## Observed order and Richardson extrapolation of a terminal quantity

**Conventions.** A simulation returns one terminal quantity $f$ (a voltage, a current, a capacitance) on meshes of uniform spacing. The results $f_1, f_2, f_3$ belong to the spacings $h, rh, r^2h$ with $r>1$, so $f_1$ comes from the finest mesh. The mesh-free value is $f_*$. The single-power model of the error is

$$f(h)=f_*+C\,h^p,\qquad C\neq 0,\quad p>0 .$$

Logarithms are natural.

### Problem 1. Two meshes, known order

The order $p$ is known. Find $f_*$ from $f_1$ and $f_2$. Show that two results cannot fix $p$ as well.

**Solution.** The model gives

$$f_1=f_*+Ch^p,\qquad f_2=f_*+C r^p h^p .$$

Subtract:

$$f_2-f_1=C h^p\,(r^p-1).$$

Since $r>1$ and $p>0$, the bracket is positive, and the error of the finest result is

$$f_1-f_*=Ch^p=\frac{f_2-f_1}{r^p-1}.$$

Hence

$$f_*=f_1+\frac{f_1-f_2}{r^p-1}.$$

The correction carries the sign of $f_1-f_2$: extrapolation continues in the direction in which refinement moved the result.

For any chosen $p>0$ and any $f_1\neq f_2$, these formulas return a pair $(f_*,C)$ that reproduces both results. Two results therefore leave $p$ free. A third mesh supplies the missing equation.

### Problem 2. Three meshes, unknown order

Find $p$ from $f_1,f_2,f_3$. State which data admit a solution with $p>0$.

**Solution.** The next difference is

$$f_3-f_2=C r^{2p}h^p-C r^p h^p=r^p\,C h^p(r^p-1)=r^p\,(f_2-f_1).$$

The ratio of successive differences is free of $C$, $h$ and $f_*$:

$$\rho\equiv\frac{f_3-f_2}{f_2-f_1}=r^p,\qquad p=\frac{\ln\rho}{\ln r}.$$

Cases:

- $\rho>1$: one positive order $p$, and $f_*$ is the limit $h\to0$.
- $0<\rho<1$: the formula gives $p<0$. The fitted term grows under refinement, and the fitted constant is no limit $h\to0$.
- $\rho=1$: the formula gives $p=0$, for which the model is a constant and contradicts $f_1\neq f_2$.
- $\rho<0$: the results oscillate under refinement, and no real $p$ exists.

The test $\rho>1$ thus precedes extrapolation with the observed order.

### Problem 3. Extrapolation without the logarithm

Eliminate $p$ from the extrapolated value. Then show what happens to $p$ and $f_*$ when the quantity is rescaled and shifted, $F=mf+k$ with constants $m\neq0$ and $k$.

**Solution.** Put $r^p=\rho$ into Problem 1:

$$r^p-1=\frac{(f_3-f_2)-(f_2-f_1)}{f_2-f_1}=\frac{f_3-2f_2+f_1}{f_2-f_1}.$$

Therefore

$$f_*=f_1-\frac{(f_2-f_1)^2}{f_3-2f_2+f_1}=\frac{f_1f_3-f_2^2}{f_3-2f_2+f_1}.$$

The second form follows on a common denominator, since $f_1(f_3-2f_2+f_1)-(f_2-f_1)^2=f_1f_3-f_2^2$.

Under $F=mf+k$ each difference is multiplied by $m$. The ratio $\rho$ is unchanged, and so is $p$. The correction to $f_1$ is multiplied by $m$, so $F_*=mf_*+k$. A constant offset in a terminal voltage, such as a built-in potential, leaves the observed order alone.

### Problem 4. What a second power leaves behind

Let the error have two terms, $f(h)=f_*+Ch^p+Dh^q$ with $q>p$. Find the error that remains (a) with the known order $p$, (b) with the observed order. Find also the shift of the observed order. Evaluate for $r=2$, $p=2$, $q=4$.

**Solution.** Abbreviate $a=Ch^p$, $w=Dh^q$, $P=r^p$, $Q=r^q$. The errors $u_i=f_i-f_*$ are

$$u_1=a+w,\qquad u_2=aP+wQ,\qquad u_3=aP^2+wQ^2 .$$

By Problem 3 the extrapolation formulas act on the errors exactly as on the results.

(a) Known order:

$$\eta_{\rm k}=u_1+\frac{u_1-u_2}{P-1}=\frac{Pu_1-u_2}{P-1}=-\,w\,\frac{Q-P}{P-1}.$$

The term $a$ has cancelled. The remainder scales as $h^q$.

(b) Observed order. The numerator is

$$u_1u_3-u_2^2=aw\,(P^2+Q^2-2PQ)=aw\,(Q-P)^2,$$

and the denominator is

$$u_3-2u_2+u_1=a(P-1)^2+w(Q-1)^2 .$$

So

$$\eta_{\rm o}=\frac{aw\,(Q-P)^2}{a(P-1)^2+w(Q-1)^2}\;\to\; w\left(\frac{Q-P}{P-1}\right)^2 .$$

The arrow means leading order in $w/a=(D/C)h^{q-p}$, which vanishes as $h\to0$.

**Shift of the order.** The logarithm of the difference ratio is

$$\ln\rho=\ln\frac{aP(P-1)+wQ(Q-1)}{a(P-1)+w(Q-1)} .$$

Expand to first order in $w/a$:

$$p_{\rm obs}=p+\frac{w}{a}\,\frac{(Q-1)(Q-P)}{P(P-1)\ln r}.$$

The observed order tends to $p$ as $h^{q-p}$.

**Case $r=2$, $p=2$, $q=4$.** Here $P=4$ and $Q=16$:

$$\eta_{\rm k}=-4w,\qquad \eta_{\rm o}\to16w,\qquad p_{\rm obs}\to2+\frac{15}{\ln2}\,\frac{w}{a}.$$

Call the two extrapolated values $f_{\rm k}$ and $f_{\rm o}$. Their difference is $f_{\rm k}-f_{\rm o}\to-20w$, which gives an error estimate free of $f_*$:

$$\eta_{\rm k}\to\frac{f_{\rm k}-f_{\rm o}}{5}.$$

### Problem 5. What the solver tolerance does

Each $f_i$ is known within $\pm\tau$ because the nonlinear solution stops at a finite tolerance. Bound the resulting error of both extrapolated values and of $p$, to first order in $\tau$. Take $\rho>1$.

**Solution.** *Known order.* The value is linear in the data,

$$f_{\rm k}=\frac{r^p f_1-f_2}{r^p-1},\qquad |\delta f_{\rm k}|\le\tau\,\frac{r^p+1}{r^p-1}.$$

*Observed order.* Differentiate the form of Problem 3, using $(f_2-f_1)/(f_3-2f_2+f_1)=1/(\rho-1)$:

$$\frac{\partial f_{\rm o}}{\partial f_1}=\frac{\rho^2}{(\rho-1)^2},\qquad
\frac{\partial f_{\rm o}}{\partial f_2}=-\frac{2\rho}{(\rho-1)^2},\qquad
\frac{\partial f_{\rm o}}{\partial f_3}=\frac{1}{(\rho-1)^2}.$$

The three add up to 1, as a common shift of all data requires. The sum of their magnitudes gives

$$|\delta f_{\rm o}|\le\tau\left(\frac{\rho+1}{\rho-1}\right)^2 .$$

With $\rho=r^p$ the amplification factor is the square of the factor for known order. For $r=2$, $p=2$ the two factors are $5/3$ and $25/9$.

*Order.* From $\ln\rho=\ln|f_3-f_2|-\ln|f_2-f_1|$,

$$\delta p=\frac{1}{\ln r}\left[\frac{\delta f_3-\delta f_2}{f_3-f_2}-\frac{\delta f_2-\delta f_1}{f_2-f_1}\right].$$

Both differences have the same sign, so the worst case is

$$|\delta p|\le\frac{2\tau}{\ln r}\left[\frac{1}{|f_2-f_1|}+\frac{1}{|f_3-f_2|}\right].$$

At fixed $\tau$ this bound grows under refinement, since the differences shrink as $h^p$. The tolerance must shrink at least as fast as $h^p$ to keep the bound from growing.

### Problem 6. Breakdown condition of a model diode

A reverse-biased p⁺–n–n⁺ diode has an n-type drift layer $0\le x\le L$ with uniform ionised donor density $N$. Premises:

- The drift layer is fully depleted. The heavily doped sides take no voltage.
- Mobile charge does not alter the field.
- Electrons and holes share one ionisation coefficient $\alpha(E)=A\,e^{-b/E}$, with $E$ the field magnitude.
- Impact ionisation is the sole generation process inside the layer, and there is no recombination.

Find the condition for breakdown and the terminal voltage at which it holds.

**Solution.** *Field.* Let $e$ be the elementary charge and $\varepsilon_r$ the relative permittivity. Poisson's equation gives a linear profile with its maximum $E_0$ at the p⁺ side:

$$E(x)=E_0-sx,\qquad s=\frac{eN}{\varepsilon_r\varepsilon_0}.$$

Full depletion requires $E_L\equiv E_0-sL>0$.

*Current.* Electrons drift towards $+x$, holes towards $-x$. Let $J_n$ and $J_p$ be the magnitudes of their current densities. In steady state $J=J_n+J_p$ is constant in $x$, and each carrier creates $\alpha$ pairs per length:

$$\frac{dJ_n}{dx}=\alpha J_n+\alpha J_p=\alpha J .$$

Integrate over the layer, with $J_n(L)=J-J_p(L)$:

$$J-J_p(L)-J_n(0)=J\,\mathcal I,\qquad \mathcal I(E_0)=\int_0^L\alpha\big(E(x)\big)\,dx .$$

The injected current is $J_0=J_n(0)+J_p(L)$, so

$$J=\frac{J_0}{1-\mathcal I}.$$

The current diverges at $\mathcal I(E_0)=1$, the breakdown condition. Since $\alpha$ rises with $E$, the integral rises strictly with $E_0$, and the condition has at most one root.

*Voltage.* The potential drop over the layer is the applied reverse voltage plus the built-in potential $V_{\rm bi}$:

$$V=\int_0^L E\,dx-V_{\rm bi}=E_0L-\tfrac12 sL^2-V_{\rm bi}.$$

### Problem 7. Leading mesh error of the breakdown voltage

The integral is replaced by the trapezoidal sum on nodes $x_i=ih$, with $h=L/n$. The nodal fields are $E_0-sx_i$. Find the order and the coefficient of the error of $V$.

**Solution.** *One cell.* Let $g(x)=\alpha(E(x))$ and expand about the cell centre $x_{\rm m}$:

$$\frac h2\big[g(x_i)+g(x_{i+1})\big]-\int_{x_i}^{x_{i+1}}g\,dx
=h^3g''(x_{\rm m})\left(\frac18-\frac1{24}\right)+O(h^5)=\frac{h^3}{12}g''(x_{\rm m})+O(h^5).$$

*All cells.* The sum of $h\,g''(x_{\rm m})$ is the midpoint rule for $\int g''dx$, with an error $O(h^2)$. So

$$T_h-\mathcal I=\frac{h^2}{12}\big[g'(L)-g'(0)\big]+O(h^4).$$

Since $E_L>0$, $g$ is smooth on the layer. The symmetric expansions about the cell centres contain even powers of $h$ after summation, so the series runs in $h^2,h^4,\dots$

With $g'=-s\,\alpha'(E)$ and $\alpha'(E)=\alpha b/E^2$,

$$T_h-\mathcal I=\frac{s h^2}{12}\big[\alpha'(E_0)-\alpha'(E_L)\big]+O(h^4).$$

*Shift of the root.* The slope of the integral follows from $dx=-dE/s$:

$$\frac{d\mathcal I}{dE_0}=\int_0^L\alpha'(E)\,dx=\frac{\alpha(E_0)-\alpha(E_L)}{s}.$$

Let the mesh condition $T_h=1$ have the root $E_0+\delta E$. To order $h^2$,

$$\frac{d\mathcal I}{dE_0}\,\delta E+(T_h-\mathcal I)=0 .$$

The voltage moves by $L\,\delta E$, because $s$, $L$ and $V_{\rm bi}$ are fixed. Therefore

$$V_h-V=C h^2+O(h^4),\qquad
C=-\frac{L s^2}{12}\;\frac{\alpha'(E_0)-\alpha'(E_L)}{\alpha(E_0)-\alpha(E_L)} .$$

The scheme has $p=2$, and the next power is $q=4$.

*Sign.* From $\alpha''=\alpha b\,(b-2E)/E^4$, the slope $\alpha'$ rises with $E$ for $E<b/2$. If $E_0<b/2$, then $C<0$: for small $h$ the mesh value lies below $V$. The trapezoidal sum overrates the convex integrand, and the condition is met at too low a voltage.

### Problem 8. Breakdown voltage of a SiC model diode

Apply the chain to a 4H-SiC model diode with $L=$ 10000 nm and $N=$ 5 × 10¹⁵ cm$^{-3}$. The model parameters are assumed:

- relative permittivity $\varepsilon_r=$ 10
- ionisation prefactor $A=$ 4 × 10⁶ cm$^{-1}$
- ionisation field $b=$ 1.6 × 10⁷ V/cm
- built-in potential $V_{\rm bi}=$ 3.0 V

Use the spacings $h=$ 250 nm, $2h$ and $4h$. Find the observed order, the extrapolated voltage and its error. Then assess an assumed solver tolerance of 0.001 V.

**Solution.** *Built-in potential.* In a homojunction with both Fermi levels inside the gap, $eV_{\rm bi}$ is smaller than the gap. The compiled gap of 4H-SiC is 3.26 eV (Deguchi 2016), and the assumed $V_{\rm bi}$ satisfies this.

*Mesh results.* Solve $T_h(E_0)=1$ on each mesh and convert to voltage by Problem 6. For comparison, the condition $\mathcal I(E_0)=1$ is solved with numerical quadrature in place of the mesh sum. It gives $E_0=$ 2.275 × 10⁶ V/cm and $V=$ 1819.6961 V. Both $E_L>0$ and $E_0<b/2$ hold.

| | spacing (nm) | $V_h$ (V) | $V_h-V$ (V) |
|---|---|---|---|
| $f_1$ | 250 | 1819.5666 | -0.1295 |
| $f_2$ | 500 | 1819.1781 | -0.5180 |
| $f_3$ | 1000 | 1817.6263 | -2.0698 |

The voltage rises under refinement, as $C<0$ demands. The coefficient of Problem 7 predicts $Ch^2=$ -0.1295 V on the finest mesh.

*Order.* The differences are $f_2-f_1=$ -0.3885 V and $f_3-f_2=$ -1.5518 V. Their ratio is $\rho=$ 3.9948, which exceeds 1, and

$$p=\frac{\ln\rho}{\ln 2}$$

gives $p=$ 1.9981. This agrees with the derived order 2 within one percent.

*Extrapolation.*

- Observed order: $f_{\rm o}=f_1+(f_1-f_2)/(2^p-1)=$ 1819.69632 V, with error 1.8 × 10⁻⁴ V.
- Known order 2: $f_{\rm k}=f_1+(f_1-f_2)/3=$ 1819.69609 V, with error −4.5 × 10⁻⁵ V.

The errors have opposite signs, and their ratio is −4.03, against the leading-order value $-4$ of Problem 4. The estimate that needs no reference solution, $(f_{\rm k}-f_{\rm o})/5$, gives −4.5 × 10⁻⁵ V for the error of $f_{\rm k}$.

*Tolerance.* Let a simulator stop its search for each $V_h$ within $\tau=$ 0.001 V. Problem 5 then bounds the added errors:

- 0.0017 V for $f_{\rm k}$
- 0.0028 V for $f_{\rm o}$
- 0.0093 for $p$

Both voltage bounds exceed the mesh errors left after extrapolation, and the deviation of $p$ from 2 lies inside its bound. At this tolerance the three runs cannot resolve the $h^4$ term, and the error estimate from $f_{\rm k}-f_{\rm o}$ loses its basis.

The comparison of the tolerance bound with the mesh errors is plotted for the model diode with $L=$ 10000 nm, $N=$ 5 × 10¹⁵ cm$^{-3}$, the assumed model parameters and $\tau=$ 0.001 V; the two extrapolated values are placed at the finest spacing, 250 nm. The three mesh results follow the leading term $|C|h^2$ and lie far above the tolerance bound for $f_{\rm k}$. Extrapolation takes both errors below this bound.

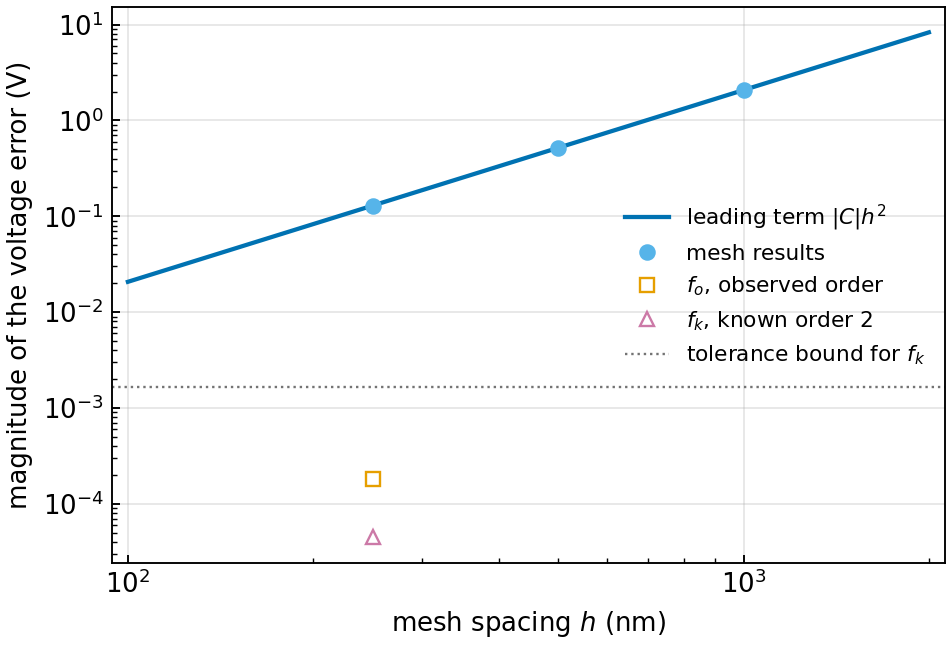

**Result.** For three results whose error is the single term $Ch^p$,

$$p=\frac{1}{\ln r}\ln\frac{f_3-f_2}{f_2-f_1},\qquad f_*=f_1+\frac{f_1-f_2}{r^p-1}.$$

For the model diode with its assumed parameters, the known order 2 gives a breakdown voltage of 1819.696 V, with a tolerance bound of 0.0017 V.